# How strongly the interface states of a gate pin its effective work function

Dear colleague,

The effective work function of your gate follows the work function of the metal with a slope $S$, and this slope is set by two quantities: the density of interface states, and the thickness of the dipole gap divided by its permittivity. The relation I derive below is

$$\Phi_{\rm eff}=\Phi_{\rm CNL}+S\,(\Phi_M-\Phi_{\rm CNL}),\qquad S=\frac{1}{1+e^2Dd/\varepsilon_i}.$$

I start from the premises, reach the result by electrostatics, confirm it by minimising an energy, and then put in numbers for gold on strontium titanate.

## Premises and conventions

The axis $x$ points from the metal into the oxide. The metal ends at $x=0$, the interface states lie in the plane $x=d$, and the oxide fills $x>d$. All charges are averaged over the interface plane, so the problem is one-dimensional. The elementary charge $e$ is positive, and an electron carries $-e$. Work functions are energies.

1. **Metal.** The metal is a reservoir with Fermi level $E_F$. Its interior is free of field, and its screening charge $Q_M$ per area sits at $x=0$.
2. **Gap.** The region $0<x<d$ holds no free charge and is a linear dielectric with absolute permittivity $\varepsilon_i$, that is, relative permittivity times $\varepsilon_0$.
3. **Reference level.** With $\varphi(x)$ the electrostatic potential, the local reference level for electrons is $E_{\rm ref}(x)=-e\varphi(x)$. At $x=0$ it lies $\Phi_M$ above $E_F$. At $x=d$ it lies $\chi$ above the conduction edge of the oxide and $\Phi_{\rm CNL}$ above the charge neutrality level $E_{\rm CNL}$. The quantities $\Phi_M$, $\chi$ and $\Phi_{\rm CNL}$ do not change when charge is transferred. There is no further dipole at the interface.
4. **States.** The interface states are independent one-electron levels with a uniform density $D$ per area and energy, spin included. They are neutral as a whole when they are filled up to $E_{\rm CNL}$ and empty above it.
5. **Equilibrium.** The states exchange electrons with the metal and share its Fermi level and its temperature $T$.

The effective work function is the distance from the Fermi level up to the reference level on the oxide side of the gap:

$$\Phi_{\rm eff}=E_{\rm ref}(d)-E_F. \tag{1}$$

The conduction edge at $x=d$ lies at $E_{\rm ref}(d)-\chi$. The electron barrier from the metal into the oxide is therefore $\Phi_{\rm eff}-\chi$.

## Step 1: the charge in the interface states

Let the levels extend from $E_1$ to $E_2$, with $E_{\rm CNL}$ between them. In the neutral condition they hold $D(E_{\rm CNL}-E_1)$ electrons per area. In equilibrium each level is occupied with the Fermi–Dirac probability, so the number of excess electrons per area is

$$n=D\int_{E_1}^{E_2}\frac{dE}{1+e^{(E-E_F)/k_BT}}-D\,(E_{\rm CNL}-E_1).$$

An antiderivative of $1/(1+e^{z})$ is $z-\ln(1+e^{z})$. Setting $z=(E-E_F)/k_BT$ and inserting the two edges gives

$$n=D\,(E_F-E_{\rm CNL}+r),\qquad r=k_BT\,\ln\frac{1+e^{-(E_F-E_1)/k_BT}}{1+e^{-(E_2-E_F)/k_BT}}. \tag{2}$$

When both edges move far away from $E_F$ in units of $k_BT$, both exponentials vanish and $r\to0$. I take this limit as the meaning of "uniform density". Then

$$n=D\,(E_F-E_{\rm CNL}) \tag{3}$$

at every temperature: the electrons thermally lifted above $E_F$ are balanced by the empty places below it.

By premise 3 the neutrality level lies at $E_{\rm CNL}=E_{\rm ref}(d)-\Phi_{\rm CNL}$. With definition (1) this becomes $E_{\rm CNL}=E_F+\Phi_{\rm eff}-\Phi_{\rm CNL}$. Equation (3) then reads $n=-D(\Phi_{\rm eff}-\Phi_{\rm CNL})$, and the charge per area in the states is

$$Q_s=-en=eD\,(\Phi_{\rm eff}-\Phi_{\rm CNL}). \tag{4}$$

The sign can be read directly. If $\Phi_{\rm eff}>\Phi_{\rm CNL}$, the Fermi level lies below the neutrality level, electrons are missing from the states, and their charge is positive.

## Step 2: the potential step across the gap

Let $\mathcal E$ be the $x$ component of the field in the gap. Gauss's law for a flat box with one face inside the metal and the other in the gap gives

$$\varepsilon_i\mathcal E=Q_M. \tag{5}$$

Now extend the box through the state plane into the oxide. Write $\sigma_o$ for the $x$ component of the electric displacement just inside the oxide. Gauss's law gives

$$Q_M+Q_s=\sigma_o. \tag{6}$$

This form uses the displacement itself, so it requires no relation between field and polarisation in the oxide.

By equation (5) the field is uniform in the gap, so $\varphi(d)-\varphi(0)=-\mathcal E d$. The reference level therefore changes by $E_{\rm ref}(d)-E_{\rm ref}(0)=e\mathcal E d$. The left side equals $(E_F+\Phi_{\rm eff})-(E_F+\Phi_M)$, and hence

$$\Phi_{\rm eff}-\Phi_M=e\mathcal E d. \tag{7}$$

A positive charge in the states calls for a negative charge on the metal when $\sigma_o=0$. The field then points towards the metal, $\mathcal E<0$, and $\Phi_{\rm eff}$ falls below $\Phi_M$.

## Step 3: closing the loop

Equations (5) and (6) give $\mathcal E=(\sigma_o-Q_s)/\varepsilon_i$. I insert this and equation (4) into equation (7):

$$\Phi_{\rm eff}-\Phi_M=\frac{ed\,\sigma_o}{\varepsilon_i}-\frac{e^2Dd}{\varepsilon_i}\,(\Phi_{\rm eff}-\Phi_{\rm CNL}).$$

The dimensionless group on the right deserves a name:

$$\lambda=\frac{e^2Dd}{\varepsilon_i}. \tag{8}$$

Write $\Phi_{\rm eff}-\Phi_M$ as $(\Phi_{\rm eff}-\Phi_{\rm CNL})-(\Phi_M-\Phi_{\rm CNL})$ and collect the terms with $\Phi_{\rm eff}-\Phi_{\rm CNL}$ on the left:

$$(1+\lambda)(\Phi_{\rm eff}-\Phi_{\rm CNL})=\Phi_M-\Phi_{\rm CNL}+\frac{ed\,\sigma_o}{\varepsilon_i}.$$

Division by $1+\lambda$, which is positive, yields

$$\Phi_{\rm eff}=\Phi_{\rm CNL}+S\left(\Phi_M-\Phi_{\rm CNL}+\frac{ed\,\sigma_o}{\varepsilon_i}\right),\qquad S=\frac{1}{1+\lambda}. \tag{9}$$

I define the effective work function of the gate at flat bands, where the field in the oxide is zero, and take an oxide without polarisation at zero field, so that its displacement vanishes there. With $\sigma_o=0$,

$$\boxed{\Phi_{\rm eff}=\Phi_{\rm CNL}+S\,(\Phi_M-\Phi_{\rm CNL}),\qquad S=\frac{1}{1+e^2Dd/\varepsilon_i}} \tag{10}$$

If the oxide carries a displacement, equation (9) gives the shift. Because $S\lambda=1-S$ and $ed/\varepsilon_i=\lambda/(eD)$ for $D>0$, the shift is

$$\frac{S\,ed\,\sigma_o}{\varepsilon_i}=\frac{(1-S)\,\sigma_o}{eD}.$$

A large density of states thus suppresses the influence of the oxide field as well as that of the metal.

## A second route: minimum energy

The same result follows from an energy balance together with equation (7). Take $T=0$ and $\sigma_o=0$, and move $n$ electrons per area from the metal to the states. Three contributions arise.

- Before the transfer the gap is free of field, so $E_{\rm ref}$ is flat and $E_{\rm CNL}-E_F=\Phi_M-\Phi_{\rm CNL}$. Lifting $n$ electrons from $E_F$ to the neutrality level costs $n(\Phi_M-\Phi_{\rm CNL})$.
- The electrons must occupy successive levels. The $n'$-th electron per area sits $n'/D$ above the neutrality level, and the sum is $\int_0^n(n'/D)\,dn'=n^2/(2D)$. For negative $n$ the same integral describes the emptying of levels below it.
- The transfer leaves $+en$ on the metal and $-en$ on the states. The field is $en/\varepsilon_i$, and its energy per area is $\tfrac12\varepsilon_i(en/\varepsilon_i)^2d=e^2n^2d/(2\varepsilon_i)$.

The total is

$$W(n)=n\,(\Phi_M-\Phi_{\rm CNL})+\frac{n^2}{2D}+\frac{e^2d\,n^2}{2\varepsilon_i}
=n\,(\Phi_M-\Phi_{\rm CNL})+\frac{(1+\lambda)\,n^2}{2D}.$$

The second derivative $(1+\lambda)/D$ is positive, so the stationary point is the minimum. It lies at

$$n=-\frac{D\,(\Phi_M-\Phi_{\rm CNL})}{1+\lambda}. \tag{11}$$

The field $en/\varepsilon_i$ inserted into equation (7) gives $\Phi_{\rm eff}=\Phi_M+\lambda n/D$. With equation (11) this is $\Phi_M-(1-S)(\Phi_M-\Phi_{\rm CNL})$, which is equation (10) again.

The two quadratic terms also show what competes. The gap has the capacitance per area $C_g=\varepsilon_i/d$, and the filling of levels acts as a capacitance $C_q=e^2D$. Since $\lambda=C_q/C_g$,

$$S=\frac{C_g}{C_g+C_q}.$$

## The two limits and the pinned regime

**Schottky limit.** For $D\to0$ at fixed $d$ and $\varepsilon_i$, $\lambda\to0$ and $S\to1$. Then $\Phi_{\rm eff}=\Phi_M$: no charge is available to build a dipole. The limit $d\to0$ at fixed $D$ and $\varepsilon_i$ also gives $S\to1$, because charges without separation produce no potential step.

**Bardeen limit.** For $D\to\infty$ at fixed $d>0$ and $\varepsilon_i$, $\lambda\to\infty$ and $S\to0$. Then $\Phi_{\rm eff}=\Phi_{\rm CNL}$, whatever the metal. The charge nevertheless stays finite. From equations (4) and (10),

$$Q_s=eDS\,(\Phi_M-\Phi_{\rm CNL})=(1-S)\,\frac{\varepsilon_i}{ed}\,(\Phi_M-\Phi_{\rm CNL}), \tag{12}$$

which tends to $\varepsilon_i(\Phi_M-\Phi_{\rm CNL})/(ed)$. This is the charge that a capacitor with the thickness of the gap needs to take up the whole difference between $\Phi_M$ and $\Phi_{\rm CNL}$.

**Strong pinning.** In this letter I call an interface strongly pinned when $S<1/10$, which is the same as $\lambda>9$. Here the short form $S\approx1/\lambda$ is useful. Its error follows from equation (9): $(1/\lambda)/S=1+1/\lambda$, so the short form is too large by the fraction $1/\lambda$ of the true $S$.

## What your measured barriers can tell

Suppose two metals A and B form gates with the same $D$, $d$, $\varepsilon_i$ and $\Phi_{\rm CNL}$. Subtracting equation (10) for one from that for the other removes $\Phi_{\rm CNL}$:

$$S=\frac{\Phi_{\rm eff}^{B}-\Phi_{\rm eff}^{A}}{\Phi_M^{B}-\Phi_M^{A}}.$$

The electron barriers differ from the effective work functions by the common $\chi$, so their difference can stand in the numerator. Solving the definition of $S$ for the density gives

$$D=\frac{\varepsilon_i}{e^2d}\left(\frac1S-1\right).$$

A measured slope therefore determines the product $Dd/\varepsilon_i$. To obtain $D$ itself, you need $d/\varepsilon_i$ from another source. The neutrality level follows from either metal, provided $S<1$:

$$\Phi_{\rm CNL}=\frac{\Phi_{\rm eff}^{A}-S\,\Phi_M^{A}}{1-S}.$$

Equation (10) also tells you which input matters. At fixed $S$, a change of $\Phi_M$ enters with weight $S$, and a change of $\Phi_{\rm CNL}$ with weight $1-S$. For the density, $dS/dD=-S(1-S)/D$, so

$$D\,\frac{\partial\Phi_{\rm eff}}{\partial D}=-S(1-S)\,(\Phi_M-\Phi_{\rm CNL}). \tag{13}$$

## Gold on strontium titanate

I model a gold gate with a (111) face on SrTiO₃ at 300 K and flat bands. The inputs are these:

| Quantity | Value | Origin |
|---|---|---|
| $\Phi_M$, Au(111) | 5.33 eV | compiled value, Patra 2017, temperature not stated |
| lattice constant $a$ of SrTiO₃ | 3.905 Å | compiled value, Zhang 2017 |
| $\Phi_{\rm CNL}$ | 4.5 eV | assumed |
| $D$ | 5 × 10¹⁴ cm⁻² eV⁻¹ | assumed |
| $d$ | 0.4 nm | assumed |
| $\varepsilon_i/\varepsilon_0$ | 3 | assumed |

The permittivity belongs to the thin dipole gap and is a parameter of the model. The results below rest on the assumed entries and are the model's.

Equation (8) gives $\lambda=$ 12.1, and hence $S=$ 0.0765. This satisfies the criterion $S<1/10$, so the model gate is strongly pinned. Equation (10) gives

$\Phi_{\rm eff}=$ 4.564 eV.

The effective work function lies 63.5 meV above $\Phi_{\rm CNL}$, while the dipole takes up the remaining 0.766 eV of the difference between $\Phi_M$ and $\Phi_{\rm CNL}$. By equation (4) the states lack 3.18 × 10¹³ electrons per cm². On an area $a^2$, one face of the bulk cubic cell, that is 0.0484 electrons. The field in the gap has the magnitude 1.92 V/nm and points from the states to the metal.

The effective work function from equation (10) is plotted against the density of interface states $D$, with $\Phi_M=$ 5.33 eV, $\Phi_{\rm CNL}=$ 4.5 eV, $d=$ 0.4 nm and $\varepsilon_i/\varepsilon_0=$ 3 held fixed. It falls from close to $\Phi_M$ at low density to close to $\Phi_{\rm CNL}$ at high density. At the density of the model gate it has covered most of this way but is still falling, and the curve flattens only at higher $D$.

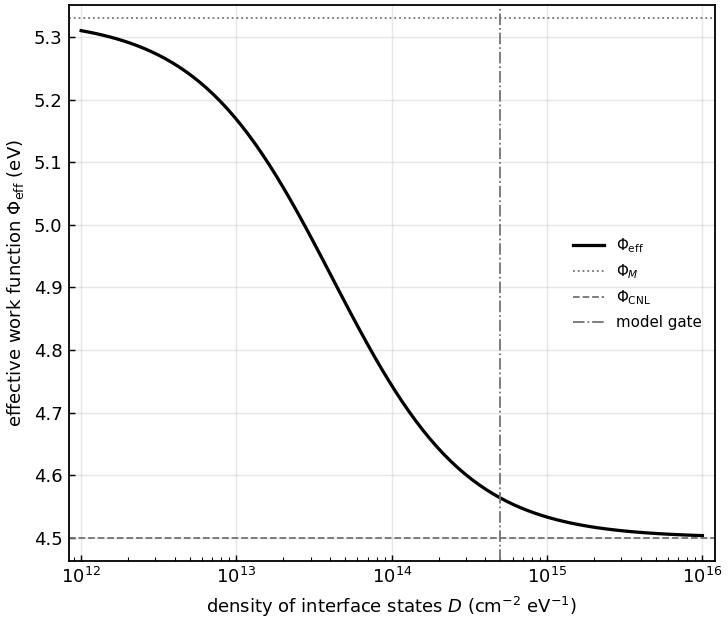

To test the limit taken after equation (2), let the states end at an assumed 1 eV on either side of $E_{\rm CNL}$. I keep $r$ and solve $\Phi_{\rm eff}-\Phi_M=\lambda\,(\Phi_{\rm CNL}-\Phi_{\rm eff}+r)$ numerically. The result is 4.564 eV, which agrees with the value from equation (10) to better than one part in a million.

Finally, raise one of the two reference energies by 100 meV and leave everything else unchanged. If it is $\Phi_M$, the effective work function rises by 7.65 meV; if it is $\Phi_{\rm CNL}$, it rises by 92.3 meV. In this model gate the effective work function responds more strongly to the neutrality level than to the work function of the metal, by the factor $(1-S)/S=\lambda$.